Dear colleague,

In your single-wafer copper reactor, each precursor molecule consumed releases a ligand that makes the next one harder to consume. Two adsorption sites in a stirred cell are enough to derive this self-inhibition. They give the conversion in closed form, and its large-Damköhler limit follows.

## The two-site model

Write L for vinyltrimethylsilane and A for the precursor Cu(hfac)L. I take two surface steps:

$$\mathrm{Cu(hfac)L(g)} + * \rightleftharpoons \mathrm{Cu(hfac)}^* + \mathrm{L(g)}$$

$$2\,\mathrm{Cu(hfac)}^* \rightarrow \mathrm{Cu(s)} + \mathrm{Cu(hfac)_2(g)} + 2\,*$$

The premises are these:

- The cell is isothermal and perfectly stirred, and its gas is ideal.
- The feed contains A and carrier gas, but no free L.
- No other reaction takes place, L does not occupy sites, and the second step is irreversible.
- The surface consists of identical, independent pairs of sites, and the copper atom left behind renews both sites of its pair.

Disproportionation needs two Cu(hfac)\* groups, so a pair is the smallest surface on which it can happen.

An empty site fills at rate $a=k_+c_A$, and a filled site empties by ligand exchange at rate $b=k_-c_L$, where $c_A$ and $c_L$ are gas concentrations. A doubly filled pair reacts at rate $r$. Let $p_0,p_1,p_2$ be the probabilities of zero, one and two filled sites. In steady state

$$-2a\,p_0+b\,p_1+r\,p_2=0,\qquad a\,p_1-(2b+r)\,p_2=0,\qquad p_0+p_1+p_2=1 .$$

The second equation gives $p_1=p_2(2b+r)/a$. The first then gives $p_0=p_2(2b^2+br+ar)/(2a^2)$. Normalisation yields

$$p_2=\frac{2a^2}{2(a+b)^2+r(3a+b)}=\frac{\theta^2}{1+\dfrac{r(1+2\theta)}{2(a+b)}},\qquad \theta\equiv\frac{a}{a+b}.$$

Ligand-exchange equilibrium is the limit $r/(a+b)\to0$. There $p_2=\theta^2$, and $\theta$ is the fraction of filled sites. With the dimensionless constant $K=k_+/k_-$,

$$\frac{\theta}{1-\theta}=K\,\frac{c_A}{c_L}.$$

## Closing the balance over the cell

Let $F$ be the molar feed rate of A, $X$ the fraction of it converted, and $M$ the amount of site pairs in moles. Each reaction event consumes two A and releases two L. The outlet therefore carries $F(1-X)$ of A and $FX$ of L. In a stirred cell the outlet has the composition of the gas above the wafer, so $c_A/c_L=(1-X)/X$, whatever the carrier flow. Hence

$$\theta=\frac{K(1-X)}{X+K(1-X)} .$$

The consumption rate is $2rM\theta^2$, and it must equal $FX$. With $\mathrm{Da}=2rM/F$,

$$X=\mathrm{Da}\left[\frac{K(1-X)}{X+K(1-X)}\right]^2 .$$

As $X$ rises from 0 to 1, the left side rises from 0 to 1, while the right side falls from $\mathrm{Da}$ to 0. There is thus one solution for each positive $K$ and $\mathrm{Da}$.

## Closed-form solution

Put $y=1/\theta$, so that $X=\mathrm{Da}/y^2$. The exchange relation becomes

$$(y-1)(y^2-\mathrm{Da})=\frac{\mathrm{Da}}{K}.$$

Any root with $y>1$ also has $y^2>\mathrm{Da}$, and so gives a conversion between 0 and 1. Because that conversion is unique, the physical root is the largest real one. Shifting $y$ by $1/3$ removes the quadratic term:

$$w=y-\tfrac13,\qquad w^3=Pw+Q,\qquad P=\mathrm{Da}+\tfrac13,\qquad Q=\tfrac{2}{27}+\frac{\mathrm{Da}}{K}-\frac{2\,\mathrm{Da}}{3}.$$

Let $\Delta=Q^2/4-P^3/27$. For $\Delta>0$, with real cube roots,

$$y=\tfrac13+\sqrt[3]{\tfrac Q2+\sqrt\Delta}+\sqrt[3]{\tfrac Q2-\sqrt\Delta}.$$

For $\Delta\le0$ the largest root is

$$y=\tfrac13+2\sqrt{\tfrac P3}\,\cos\!\left[\tfrac13\arccos\frac{Q/2}{(P/3)^{3/2}}\right].$$

Your operating point has $K$ = 0.1 and $\mathrm{Da}$ = 1. Here $\Delta$ = 22.0 is positive, and the first formula gives $y$ = 2.65. The filled fraction is $\theta$ = 0.377, the conversion is $X$ = 0.142, and the unconverted fraction is 0.858.

To see the inhibition itself, suppose the released ligand were removed completely while A remained. Then $b=0$ and $\theta=1$, and the surface would consume A at the rate $\mathrm{Da}\,F$. With the ligand present it consumes A at $\theta^2$ times that rate, which is 14.2 percent of it.

## What a change of Da does

Taking logarithms of the exchange relation and differentiating gives

$$\frac{d\theta}{\theta(1-\theta)}=-\frac{dX}{X(1-X)},\qquad\text{so}\qquad \frac{d\ln\theta}{d\ln X}=-\frac{1-\theta}{1-X}.$$

Since $\ln X=\ln\mathrm{Da}+2\ln\theta$, at fixed $K$

$$\frac{d\ln X}{d\ln\mathrm{Da}}=\frac{1-X}{1-X+2(1-\theta)} .$$

For $\mathrm{Da}\to0$ we have $X\to0$ and $\theta\to1$, so this slope tends to 1 and conversion is proportional to $\mathrm{Da}$. At your operating point the slope is 0.408. A one percent increase of $\mathrm{Da}$ therefore raises $X$ by about 0.408 percent of its value.

You can also read the relation backwards. If $\mathrm{Da}$ is known and $X$ is measured, then $\theta=\sqrt{X/\mathrm{Da}}$ and

$$K=\frac{X}{1-X}\,\frac{\theta}{1-\theta}.$$

For example, a made-up reading of $X$ = 0.2 at $\mathrm{Da}$ = 1 would imply $K$ = 0.202.

## The limit of large Da

Let $u=1-X$ be the unconverted fraction. The exchange relation gives $X$ and $u$ in terms of $\theta$, and $\mathrm{Da}=X/\theta^2$ then supplies the third quantity:

$$X=\frac{K(1-\theta)}{\theta+K(1-\theta)},\qquad u=\frac{\theta}{\theta+K(1-\theta)},\qquad \mathrm{Da}=\frac{K(1-\theta)}{\theta^2[\theta+K(1-\theta)]}.$$

Multiplying $u$ by $K\sqrt{\mathrm{Da}}$ gives

$$uK\sqrt{\mathrm{Da}}=\sqrt{1-\theta}\left[\frac{K}{K+(1-K)\theta}\right]^{3/2}.$$

Because $X<1$, we have $\theta<\mathrm{Da}^{-1/2}$. So $\theta\to0$ as $\mathrm{Da}\to\infty$ at fixed $K$, and the right side tends to 1:

$$1-X\;\to\;\frac{1}{K\sqrt{\mathrm{Da}}}.$$

In this limit, halving the unconverted fraction takes four times the $\mathrm{Da}$. For $K<1$ both factors on the right lie below 1 when $\theta>0$, so the limiting formula overestimates $u$. Expanding in $\theta$, and using $\theta\sqrt{\mathrm{Da}}=\sqrt X\to1$, gives the leading correction:

$$uK\sqrt{\mathrm{Da}}=1-\left(\frac{3}{2K}-1\right)\frac{1}{\sqrt{\mathrm{Da}}}+O(\mathrm{Da}^{-1}).$$

The table compares the closed-form solution with the limit at $K$ = 0.1.

| Da | θ | u, closed form | 1/(K√Da) | ratio u K√Da |
|---|---|---|---|---|
| 1 | 0.377 | 0.858 | 10 | 0.0858 |
| 100 | 0.0744 | 0.446 | 1 | 0.446 |
| 10000 | 0.00955 | 0.0879 | 0.100 | 0.879 |
| 1000000 | 9.95 × 10⁻⁴ | 0.00986 | 0.0100 | 0.986 |

In the first row the limiting formula gives a "fraction" above 1, so it cannot describe your operating point. The full equation does. In the last row the leading correction predicts a ratio of 0.9860, against 0.9862 from the closed form.

$\mathrm{Da}$ is varied in the plot at fixed $K$ = 0.1, with the unconverted fraction $u$ from the full equation drawn beside the limit $1/(K\sqrt{\mathrm{Da}})$. The limiting formula lies above the full solution throughout and exceeds 1 for $\mathrm{Da}$ below 100. The two curves draw together as $\mathrm{Da}$ grows.

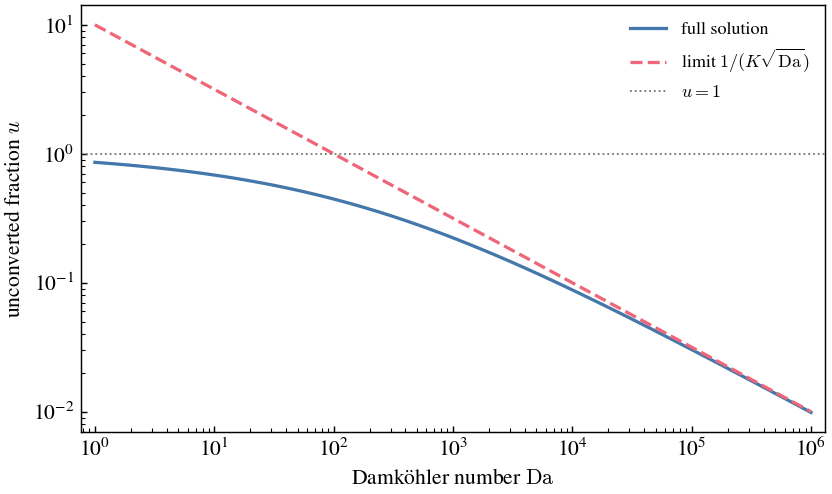

## Dilution, with numbers for a wafer

At fixed $r$, $M$ and $F$, the carrier flow appears neither in $\mathrm{Da}$ nor in $c_A/c_L$. Conversion in the equilibrium limit is therefore independent of dilution. The extra gas made by the reaction does not spoil this. Per mole of A fed, with $d$ moles of carrier, the outlet holds $d+1+X/2$ moles of gas, and this total cancels from the ratio.

Take carrier-to-precursor feed ratios of 10 and 100 at your operating point. The outlet mole fractions of A are 0.0775 and 0.00849, and those of L are 0.0128 and 0.00140. The ratio A to L is 6.05 in both cases.

The two-site solution also shows which premise dilution puts under strain. At fixed temperature and total pressure, $a$ and $b$ both fall in proportion to the mole fractions. Their ratio stays fixed, but $r/(a+b)$ grows.

For a model wafer of radius 10 cm, take a feed $F$ of 2 × 10⁻⁶ mol/s and an assumed density of site pairs of 5 × 10¹⁴ cm⁻². Then $\mathrm{Da}$ = 1 requires $r=\mathrm{Da}\,F/(2M)$ = 3.83 s⁻¹. Let the exchange rate $a+b$ have the assumed value 1000 s⁻¹ at the lower dilution. At the same outlet ratio A to L, $p_2$ then lies below $\theta^2$ by 0.34 percent at the lower dilution and by 3.0 percent at the higher one. Independence of dilution thus belongs to the limit $r/(a+b)\to0$, which must hold at the highest dilution you use.

Half of the converted precursor ends as metal. In the equilibrium limit this model wafer therefore gains copper at $FX/2$ = 1.42 × 10⁻⁷ mol/s.

## From two sites to a whole surface

Now let the surface have many identical sites without lateral interactions, again in ligand-exchange equilibrium. Site occupations are then statistically independent, and each neighbouring pair is doubly filled with probability $\theta^2$. If $M$ counts the neighbouring pairs in moles and each filled pair reacts at rate $r$, the consumption rate is again $2rM\theta^2$. The balance over the cell is unchanged, so the general surface obeys

$$X=\mathrm{Da}\left[\frac{K(1-X)}{X+K(1-X)}\right]^2,\qquad \mathrm{Da}=\frac{2rM}{F},$$

with the same closed-form root and the same limit $1/(K\sqrt{\mathrm{Da}})$. Under these premises the two-site model reproduces the general statement at every $\mathrm{Da}$, and the size of the surface enters through $M$ alone.